# How large is the time-step error?

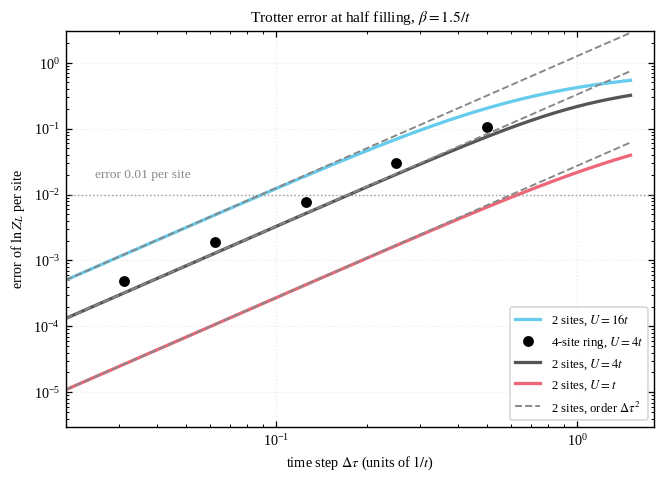

The system is the Hubbard model at half filling: electrons hop between neighbouring sites (energy $t$) and repel when two share a site (energy $U$). To calculate the partition function, the imaginary time $\beta=1.5/t$ is cut into $L$ slices of length $\Delta\tau=\beta/L$, and hopping and repulsion act in turn. They don't commute, so $\ln Z_L$ misses the exact $\ln Z$. These small clusters can be solved exactly, which gives the error itself. Only whole $L$ can be run; the solid curves continue the two-site formula between those steps.

**1. The black points: effect of the step.** Each point has half the step of its right-hand neighbour. Among the lower points, each halving divides the error by about four. Twice as many slices therefore buy four times the accuracy.

**2. The dotted line: what a fixed accuracy costs.** Follow it to the light blue curve, which it meets near $\Delta\tau=0.09/t$. Since $1.5/0.09\approx16.7$, 17 slices are needed. The salmon curve crosses near $0.64/t$, so 3 slices are enough. Divide 1.5 by the dark grey crossing and round up to find the cost at $U=4t$.

**3. The left edge: effect of the repulsion.** Compare the two vertical gaps between the solid curves. Each is a fourfold increase in $U$, yet the lower gap is about a factor of 12 and the upper one only about 4. For two sites, the leading error is proportional to

$$\frac{U^2}{\sqrt{U^2/4+4t^2}}$$

times a thermal factor that varies by less than 1.5 among these three cases. When $U$ is small, the root is nearly constant and the error grows almost as $U^2$. When $U$ is large, the root grows too, and the rise is closer to linear.

**4. Black points against the dark grey curve: from pair to ring.** Both have the same $U$, but the ring has four sites instead of two, and each site has two neighbours instead of one. At $\Delta\tau=0.125/t$ the point lies near 0.008 and the curve near 0.005: together, the two changes raise the error per site by about 1.5. Because the error goes as $\Delta\tau^2$, a step shorter by a factor $\sqrt{1.5}\approx1.2$ makes up for it.

**5. The upper right corner: effect of higher orders.** The dashed lines keep only the $\Delta\tau^2$ term. At the right end, where $L=1$, the light blue curve lies about five times below its dashed line. But its error there is about 0.5 per site, so $Z_L$ for the two sites is too large by roughly $e^{2\times0.5}\approx2.7$. Even the salmon curve, with an error of only 0.04, has clearly left its dashed line there. The light blue curve reaches 0.04 at a much shorter step, and is still within a tenth of its own. To use the square law, look at the step, not just the error: up to $0.1/t$, all three pairs agree within about 3%.